Apparent activation energy of a Gaussian population of detrapping barriers

Problem

After program–erase cycling, the tunnel oxide of a model memory cell holds trapped electrons. Their escape barriers E have the mean E₀ = 1.1 eV and the standard deviation σ = 0.05 eV. The cell is stored at 85 °C. An electron behind a barrier E leaves at the first-order rate r = ν exp(−E/kT), with an assumed attempt frequency ν = 10¹¹ s⁻¹.

(a) Express the initial mean loss rate and its apparent activation energy for an arbitrary barrier distribution.
(b) Solve in closed form the model in which the barrier depends linearly on one frozen harmonic mode.
(c) Compare with the general statement for a Gaussian population.
(d) Evaluate the results, and compare storage with a bake at 125 °C.
(e) Decide whether a finite set of barrier levels can replace the mode.
(f) Find the condition under which negative barriers may be disregarded.
(g) Find a time interval in which the initial rate describes the charge loss.

Premises and conventions

Each trap holds one electron at t = 0. The traps empty independently and do not refill. The attempt frequency is common to all traps and independent of temperature. The barrier of each trap is fixed, so the initial distribution of barriers does not depend on the storage temperature T. We write β = 1/kT, with k the Boltzmann constant, and ⟨…⟩ for the average over the initial population. The standard normal density is φ(z) = exp(−z²/2)/√(2π), and Φ(z) is its integral from −∞ to z. All numerical results are those of the model.

Solution

(a) Arbitrary distribution

The fraction of electrons still trapped at time t is f(t) = ⟨exp(−rt)⟩. The initial mean loss rate is therefore

R = −df/dt at t = 0, that is, R = ν⟨exp(−βE)⟩.   (1)

The apparent activation energy is defined as the negative local slope of the Arrhenius plot, Eₐ = −d ln R/dβ. For distributions whose averages below are finite and may be differentiated under the average sign, (1) gives

Eₐ = ⟨E exp(−βE)⟩/⟨exp(−βE)⟩.   (2)

Thus Eₐ is the mean barrier in the rate-weighted distribution, in which each trap counts in proportion to its contribution to the initial loss. A second differentiation gives

dEₐ/dβ = −[⟨E² exp(−βE)⟩/⟨exp(−βE)⟩ − Eₐ²].   (3)

The bracket is the variance of the rate-weighted distribution. It is positive whenever the barriers are not all equal. Since Eₐ = E₀ at β = 0, any such spread makes Eₐ smaller than E₀ at finite temperature, and Eₐ decreases further on cooling.

(b) One trap level and one frozen mode

Give each trap one configuration coordinate q with elastic energy κq²/2. Assume that cycling leaves q with a Boltzmann distribution of fixed energy scale θ, and that q stays frozen during storage:

P(q) = √(κ/2πθ) exp(−κq²/2θ).

Here and below, a product after a slash belongs to the denominator. Let the barrier depend linearly on the coordinate,

E(q) = E₀ + gq, with g > 0.

Because ⟨q⟩ = 0 and ⟨q²⟩ = θ/κ, the barrier has the mean E₀ and the variance

σ² = g²θ/κ.   (4)

We let q run over the whole real axis and apply the rate law to every E; part (f) removes the negative barriers. Equation (1) becomes

R = ν exp(−βE₀) √(κ/2πθ) ∫ exp(−κq²/2θ − βgq) dq.

Complete the square in the exponent:

κq²/2θ + βgq = (κ/2θ)(q − q*)² − β²g²θ/2κ, with q* = −βgθ/κ.

The shifted Gaussian has the same integral as the original one and cancels the normalising factor. Hence

R = ν exp(−βE₀ + β²g²θ/2κ).   (5)

The completed square also shows that the rate-weighted distribution is P(q) moved rigidly to q*. By (2), the apparent activation energy is the barrier at this new centre:

Eₐ = E₀ + gq* = E₀ − βg²θ/κ.   (6)

Differentiating the logarithm of (5) gives the same expression.

To see the role of the frozen distribution, suppose instead that q starts in equilibrium at each storage temperature, so that θ = 1/β. Equation (5) then reads R = ν exp[−β(E₀ − g²/2κ)]. This is a straight Arrhenius line with the constant activation energy E₀ − g²/2κ. The lowering proportional to 1/T in (6) therefore depends on the premise that θ is fixed.

(c) Comparison with the general statement

For any Gaussian population, whatever its origin, write E = E₀ + σx, where x has the density φ(x). The identity

φ(x) exp(−βσx) = exp(β²σ²/2) φ(x + βσ)   (7)

integrates to ⟨exp(−βσx)⟩ = exp(β²σ²/2). Equations (1) and (2) then give the general statement:

R = ν exp[−E₀/kT + σ²/(2k²T²)],   (8)

Eₐ = E₀ − σ²/kT.   (9)

Inserting (4) into (5) and (6) reproduces (8) and (9) term by term, at every temperature and without an expansion in σ. The parameters g, θ and κ enter through the single combination σ². By (7), rate weighting shifts the Gaussian and leaves its variance equal to σ², so the right side of (3) is the constant −σ². The Arrhenius plot is a parabola in β that opens upward.

Equation (8) can also be written R = ν exp[−β(E₀ − βσ²/2)]. The energy E₀ − βσ²/2 is the single barrier that gives the same rate with the same ν. It differs from the slope (9), whose shift is twice as large, because it depends on β itself. If the tangent to the Arrhenius plot is written R = νₐ exp(−βEₐ), its prefactor is

νₐ = ν exp(−β²σ²/2).   (10)

(d) Numbers

Take the assumed mode parameters κ = 10 eV/Å², θ = 0.1 eV and g = 0.5 eV/Å. The root-mean-square displacement is √(θ/κ) = 0.100 Å, and (4) gives σ = 0.050 eV, the width required by the problem.

At T = 358.15 K we have kT = 30.86 meV and βσ = 1.620. A trap with the mean barrier empties at the rate

r₀ = ν exp(−βE₀) = 3.32 × 10⁻⁵ s⁻¹.

The spread multiplies this by exp(β²σ²/2) = 3.71, so that

R = 1.23 × 10⁻⁴ s⁻¹.

The rate-weighted distribution is centred at q* = −0.162 Å. The barrier there is lower than the mean by σ²/kT = 81.0 meV, and

Eₐ = 1.019 eV.

The tangent prefactor (10) is νₐ = 2.69 × 10¹⁰ s⁻¹. The rate-weighted Gaussian is symmetric about Eₐ, so the traps with E < Eₐ supply half of the initial loss rate. They make up the fraction Φ(−βσ) = 5.26 % of the population.

For the bake, write β′ = 1/kT′ with T′ = 398.15 K. Equation (9) gives the local slope 1.027 eV there. From (8), the activation energy obtained from the initial rates at the two temperatures is

E₁₂ = ln(R′/R)/(β − β′) = E₀ − σ²(β + β′)/2 = 1.023 eV,

which is the average of the two local slopes. The bake accelerates the initial loss by R′/R = 27.9, whereas a single barrier E₀ would give 35.9. Extrapolating the bake rate down to the storage temperature with E₀ therefore underestimates R by the factor exp[σ²(β² − β′²)/2] = 1.28.

(e) Finite sets of levels

The smallest set with mean E₀ and standard deviation σ has two levels. Take E₀ − σ and E₀ + σ with equal weights. Equations (1) and (2) give

R(1) = r₀ cosh βσ,   Eₐ(1) = E₀ − σ tanh βσ.

The lowering is 46.2 meV. It cannot exceed σ, because the rate weight can at most collect on the lower level. The Gaussian lowering βσ² does exceed σ at the storage temperature, where βσ > 1.

Now let N independent frozen sites near the trap each raise or lower the barrier by σ/√N with equal probability; the two-level model is the case N = 1. There are N + 1 levels,

E = E₀ + (2j − N)σ/√N, j = 0, …, N,

with binomial weights N!/[j!(N − j)! 2ᴺ]. The mean is E₀ and the variance is σ² for every N. The average in (1) factorises over the sites, so

R(N) = r₀ [cosh(βσ/√N)]ᴺ,   (11)

Eₐ(N) = E₀ − σ√N tanh(βσ/√N).   (12)

At 85 °C these give:

Model       Levels       Rate/r₀    Lowering (meV)    Slope (eV)
N = 1       2            2.63       46.2              1.054
N = 2       3            3.00       57.7              1.042
N = 4       5            3.29       67.0              1.033
N = 16      17           3.59       76.8              1.023
One mode    continuum    3.71       81.0              1.019

The difference from (9) can be bounded. For y > 0, the derivative of y − tanh y is tanh² y, which lies between 0 and y². Hence 0 < y − tanh y < y³/3. With y = βσ/√N this gives

0 < Eₐ(N) − Eₐ < β³σ⁴/(3N).

Integration over β, starting from the common value R(N) = R = ν at β = 0, gives

0 < ln[R/R(N)] < β⁴σ⁴/(12N).

Both Gaussian results are thus recovered as N → ∞. For N = 16 the slope exceeds the Gaussian value by 4.16 meV, against the bound 4.43 meV.

No finite set of levels, with any fixed weights, obeys (9) with σ > 0 throughout an interval of temperature. For such a set, (2) is a ratio of finite sums of exponentials with a positive denominator, and so it is analytic for all real β. By the identity theorem for analytic functions, agreement with E₀ − βσ² on an interval would extend to all β. But (2) is an average of the levels and cannot fall below the lowest one, while E₀ − βσ² decreases without bound. This is a contradiction. Infinitely many barrier values are needed, and part (b) shows that a single harmonic mode supplies them.

The inverse temperature β is varied in the figure, which compares the Gaussian result (9) with the finite-level result (12) at fixed E₀ = 1.1 eV and σ = 0.05 eV; the vertical line marks storage at 85 °C. All curves leave E₀ at β = 0 with the same tangent. A set with larger N follows the Gaussian line to lower temperatures, but each eventually levels off toward its lowest barrier E₀ − σ√N, while the Gaussian line keeps falling.

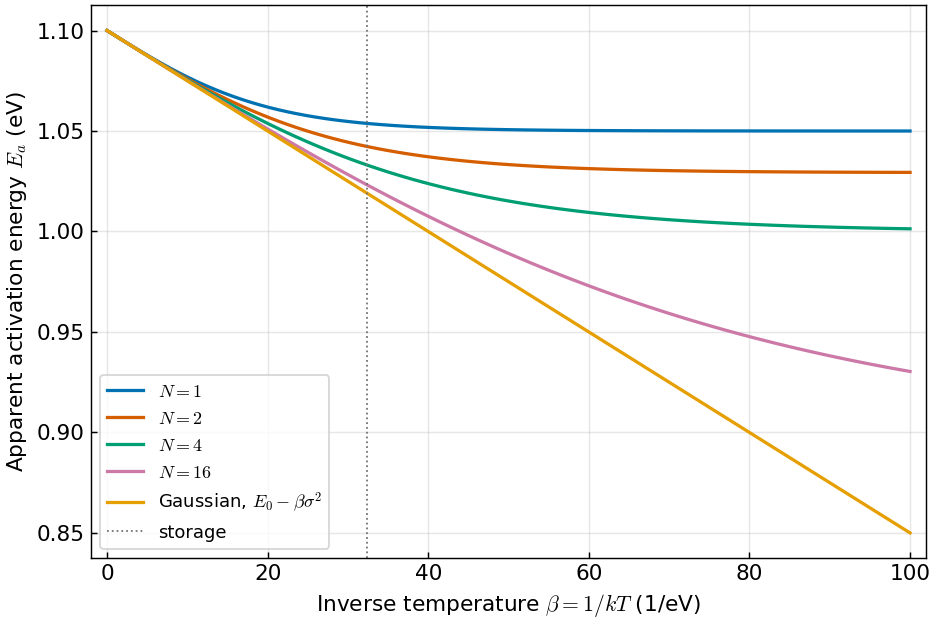

(f) Negative barriers

For E < 0 the rate law would give r > ν. Remove these traps and renormalise the remaining population. Define

z₀ = E₀/σ,   z = z₀ − βσ = (E₀ − σ²/kT)/σ.

The retained fraction of the population is Φ(z₀). By (7), the retained fraction of the rate integral is Φ(z). The initial rate of the truncated population is therefore

R₊ = R Φ(z)/Φ(z₀).   (13)

Since dz/dβ = −σ, its apparent activation energy is

Eₐ₊ = E₀ − σ²/kT + σ φ(z)/Φ(z).   (14)

Equations (13) and (14) approach (8) and (9) when z is large and positive, that is, when

E₀ − σ²/kT ≫ σ.   (15)

The weight that must be small is Φ(−z), the share of negative barriers in the rate-weighted distribution. It is larger than their share Φ(−z₀) of the population.

At 85 °C, z₀ = 22 and z = 20.4. The two shares are Φ(−z₀) = 1.4 × 10⁻¹⁰⁷ and Φ(−z) = 1.3 × 10⁻⁹². Truncation lowers R by the relative amount 1.3 × 10⁻⁹² and raises Eₐ by 1.3 × 10⁻⁹² eV, which changes no printed digit in (d).

A small population share does not suffice. At T* = σ²/(kE₀) = 26.4 K the share Φ(−z₀) is unchanged, but z = 0, so negative barriers supply half of the rate (8). Equation (9) then gives zero, whereas (14) gives σ√(2/π) = 39.9 meV.

(g) Duration of the initial regime

For u ≥ 0 we have u − u²/2 ≤ 1 − exp(−u) ≤ u. Put u = rt and average over the Gaussian population:

Rt − ⟨r²⟩t²/2 ≤ 1 − f(t) ≤ Rt.

Equation (7) with β replaced by 2β gives

⟨r²⟩ = ν² exp(−2βE₀ + 2β²σ²) = R² exp(β²σ²).

The lost fraction therefore falls short of Rt by a relative amount of at most (Rt/2) exp(β²σ²). This shortfall stays within a tolerance δ for

t ≤ t₁ = (2δ/R) exp(−β²σ²).   (16)

With δ = 0.01 at 85 °C, the factor exp(β²σ²) is 13.8 and t₁ = 11.8 s. At that time the linear law gives the lost fraction Rt₁ = 0.1449 %. Numerical integration of ⟨1 − exp(−rt₁)⟩ gives 0.1436 %, a relative shortfall of 0.0094, which is below δ. Under the stated premises and condition (15), the lost fraction up to t₁ is thus Rt within the tolerance δ, with a rate R whose apparent activation energy is E₀ − σ²/kT = 1.019 eV.